# Degree of rate control for CO oxidation on a model Pt surface

## Problem

I take a mean-field model of CO oxidation on Pt, with one kind of site (empty site $*$) and three steps:

1. $\mathrm{CO} + * \rightleftharpoons \mathrm{CO}^*$, constants $k_1$, $k_{-1}$
2. $\mathrm{O_2} + 2* \to 2\,\mathrm{O}^*$, constant $k_2$
3. $\mathrm{CO}^* + \mathrm{O}^* \to \mathrm{CO_2} + 2*$, constant $k_3$

Steps 2 and 3 are one-way in the model: $k_{-2}=k_{-3}=0$. The adsorbates are randomly mixed and the rate constants do not depend on coverage. Rates are counted per site.

Given conditions: $T =$ 600 K, $p_{\mathrm{CO}} =$ 100 Pa, $p_{\mathrm{O_2}} =$ 200 Pa.

Assumed parameters of the model surface:

| constant | value | unit |
|---|---|---|
| $k_1$ | 1000 | s⁻¹ Pa⁻¹ |
| $k_{-1}$ | 10000 | s⁻¹ |
| $k_2$ | 100 | s⁻¹ Pa⁻¹ |
| $k_3$ | 20000 | s⁻¹ |

I want:

- (a) the steady coverages and the rate $r$ of CO₂ formation;
- (b) the degree of rate control $X_i$ of each step, and a check of the sum rule;
- (c) the change of $r$ when the transition state of O₂ adsorption is lowered by 1 kJ/mol, and when all three transition states are lowered by that amount.

## Solution

### What I am computing, and why it sums to one

The definition is
$$X_i=\left(\frac{\partial \ln r}{\partial \ln k_i}\right)_{K_i,\;k_{j\neq i}},$$
so $k_i$ and $k_{-i}$ are scaled together, and $K_i=k_i/k_{-i}$ stays put. For a one-way step the reverse constant stays zero. With the one-way sensitivities $s_{\pm i}=\partial\ln r/\partial\ln k_{\pm i}$, each taken with all other constants fixed, the chain rule gives
$$X_i=s_i+s_{-i},$$
where $s_{-i}=0$ for a one-way step.

In transition-state theory $k_{\pm i}\propto \exp[-(G_{\mathrm{TS},i}-G_{\pm})/RT]$, where $G_+$ and $G_-$ are the free energies of the initial and final states. Raising $G_{\mathrm{TS},i}$ by $\delta$ at fixed $T$, $G_+$ and $G_-$ multiplies both constants by $e^{-\delta/RT}$. Hence
$$X_i=-\frac{\partial \ln r}{\partial (G_{\mathrm{TS},i}/RT)}.$$

Now I multiply every rate constant by one factor $\lambda$ at fixed pressures. Each term in the steady-state balances is linear in one rate constant, so each balance is merely multiplied by $\lambda$. The site balance contains no rate constant. The same coverages therefore solve the equations, and $r\to\lambda r$: the rate is homogeneous of degree one. Where $r$ is positive and differentiable, Euler's theorem gives
$$\sum_i (s_i+s_{-i})=\sum_i X_i=1 .$$

### (a) Steady state

I write $a=k_1p_{\mathrm{CO}}$, $d=k_{-1}$, $b=k_2p_{\mathrm{O_2}}$, $c=k_3$, all in s⁻¹. Here $a =$ 1.00 × 10⁵ s⁻¹ and $b =$ 2.00 × 10⁴ s⁻¹. The coverages are $x$ (CO), $y$ (O) and $v$ (empty). Each O₂ delivers two O atoms, so
$$r = av-dx = 2bv^2 = cxy,\qquad v+x+y=1 .$$

The O-covered surface $v=x=0$, $y=1$ satisfies these equations with $r=0$. Since $X_i$ is defined through $\ln r$, I take a steady state with $r>0$, where $v$ and $x$ are positive. The first equality gives $x$, and the last then gives $y$:
$$x=\frac{v(a-2bv)}{d},\qquad y=\frac{2bdv}{c(a-2bv)} .$$
What remains is one equation for $v$:
$$F(v)=v+\frac{v(a-2bv)}{d}+\frac{2bdv}{c(a-2bv)}-1=0 .$$

Before solving, I check for multiple steady states with $r>0$. Here $4b<a$, so all three $v$-dependent terms increase on $0<v<1$. Also $F(0)=-1$ and $F(1)>0$. So $F$ has one root in this interval, which is the one steady state with $r>0$, and $F'(v)>0$ there.

Solving numerically:

- $v =$ 0.0923
- $x =$ 0.8886
- $y =$ 0.0192

$$r=2bv^2=2\,(\text{2.00 × 10⁴}\ \mathrm{s^{-1}})\,(\text{0.0923})^2=\text{340}\ \mathrm{s^{-1}} .$$

### (b) Sensitivities

I use the ratio of reacting to desorbing CO,
$$\beta=\frac{r}{dx}=\frac{2bv}{a-2bv} .$$
Since $a/(a-2bv)=1+\beta$, small changes obey
$$\delta\ln(a-2bv)=(1+\beta)\,\delta\ln a-\beta\,(\delta\ln b+\delta\ln v).$$

From the expressions for $x$ and $y$,
$$\delta\ln x=\delta\ln v+\delta\ln(a-2bv)-\delta\ln d,$$
$$\delta\ln y=\delta\ln b+\delta\ln d+\delta\ln v-\delta\ln c-\delta\ln(a-2bv).$$

The site balance requires $v\,\delta\ln v+x\,\delta\ln x+y\,\delta\ln y=0$. Collecting terms, with $M=1-\beta(x-y)$, I get
$$M\,\delta\ln v=(x-y)\left[\delta\ln d-(1+\beta)\,\delta\ln a+\beta\,\delta\ln b\right]+y\,(\delta\ln c-\delta\ln b).$$
At the root $M=vF'(v)$, so $M>0$ and the division is safe.

At fixed pressures $\delta\ln a=\delta\ln k_1$ and $\delta\ln b=\delta\ln k_2$. With $\delta\ln r=\delta\ln b+2\,\delta\ln v$,
$$s_1=-\frac{2(1+\beta)(x-y)}{M},\qquad s_{-1}=\frac{2(x-y)}{M},$$
$$X_1=-\frac{2\beta(x-y)}{M},\qquad X_2=1+\frac{2[\beta(x-y)-y]}{M},\qquad X_3=\frac{2y}{M}.$$
The corrections cancel in the sum, as Euler's theorem demands.

With $\beta =$ 0.0383 and $M =$ 0.9667, both dimensionless:

| quantity | value |
|---|---|
| $s_1$ (CO adsorption, one-way) | -1.8677 |
| $s_{-1}$ (CO desorption, one-way) | 1.7988 |
| $X_1=s_1+s_{-1}$ | -0.0689 |
| $X_2$ (O₂ adsorption) | 1.0293 |
| $X_3$ (surface reaction) | 0.0396 |
| $X_1+X_2+X_3$ | 1.0000 |

O₂ adsorption carries the rate control; the other two degrees are below 1/10 in magnitude. The one-way sensitivities of CO are both larger than 1 in magnitude, but they nearly cancel. Reading $s_1$ alone as a degree of rate control would be a mistake.

The sign of $X_1$ also makes sense. Speeding up CO exchange at fixed $K_1$ changes $\ln v$ by $X_1/2$ per unit change of $\ln k_1$. Since $X_1<0$, fewer sites are empty and O₂ adsorbs more slowly. This negative term lets $X_2$ exceed 1 without breaking the sum rule.

As a limiting check, I let $\beta\to0$ and $y\to0$. Then $M\to1$, $X_1\to0$, $X_3\to0$ and $X_2\to1$: O₂ adsorption has full control. The one-way pair tends to $s_{\pm1}\to\mp2x$, which does not vanish on a CO-covered surface.

$k_3$ is varied in the plot of the three degrees of rate control and their sum, with $k_1$, $k_{-1}$, $k_2$ and both pressures held at the values of the problem. At small $k_3$ the surface reaction has the largest degree and $X_2$ is negative; as $k_3$ grows, control passes to O₂ adsorption. $X_1$ stays close to zero, and the sum remains 1 throughout.

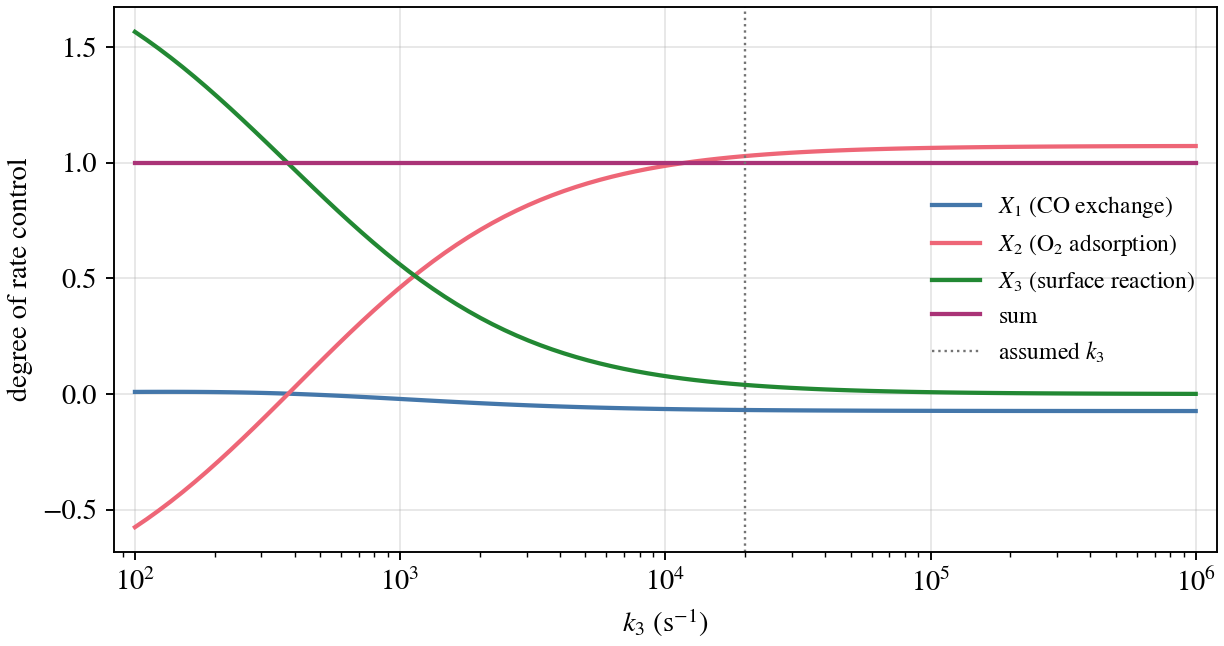

### (c) Lowering transition states

For $\delta =$ 1 kJ/mol,
$$\frac{\delta}{RT}=\frac{\text{1000}\ \mathrm{J\,mol^{-1}}}{(\text{8.314}\ \mathrm{J\,mol^{-1}\,K^{-1}})(\text{600}\ \mathrm{K})}=\text{0.2005} .$$

**O₂ adsorption alone.** To first order in $\delta$, $\ln r$ rises by $X_2\,\delta/RT$, so the rate is multiplied by
$$e^{X_2\delta/RT}=\text{1.2292} .$$
Solving $F(v)=0$ again with $b$ replaced by $b\,e^{\delta/RT}$ gives a factor of 1.2299. The condition $4b<a$ still holds for the new $b$, so the root is again unique.

**All three transition states.** Every nonzero rate constant is multiplied by $e^{\delta/RT}$. The coverages stay as in (a), and the rate is multiplied by
$$e^{\delta/RT}=\text{1.2220},\qquad r=\text{416}\ \mathrm{s^{-1}} .$$
No linearisation enters here, because homogeneity holds for any $\lambda>0$. Lowering the O₂ transition state alone gives the larger gain in this model: the combined change also speeds up CO exchange, whose degree of rate control is negative and outweighs the positive $X_3$.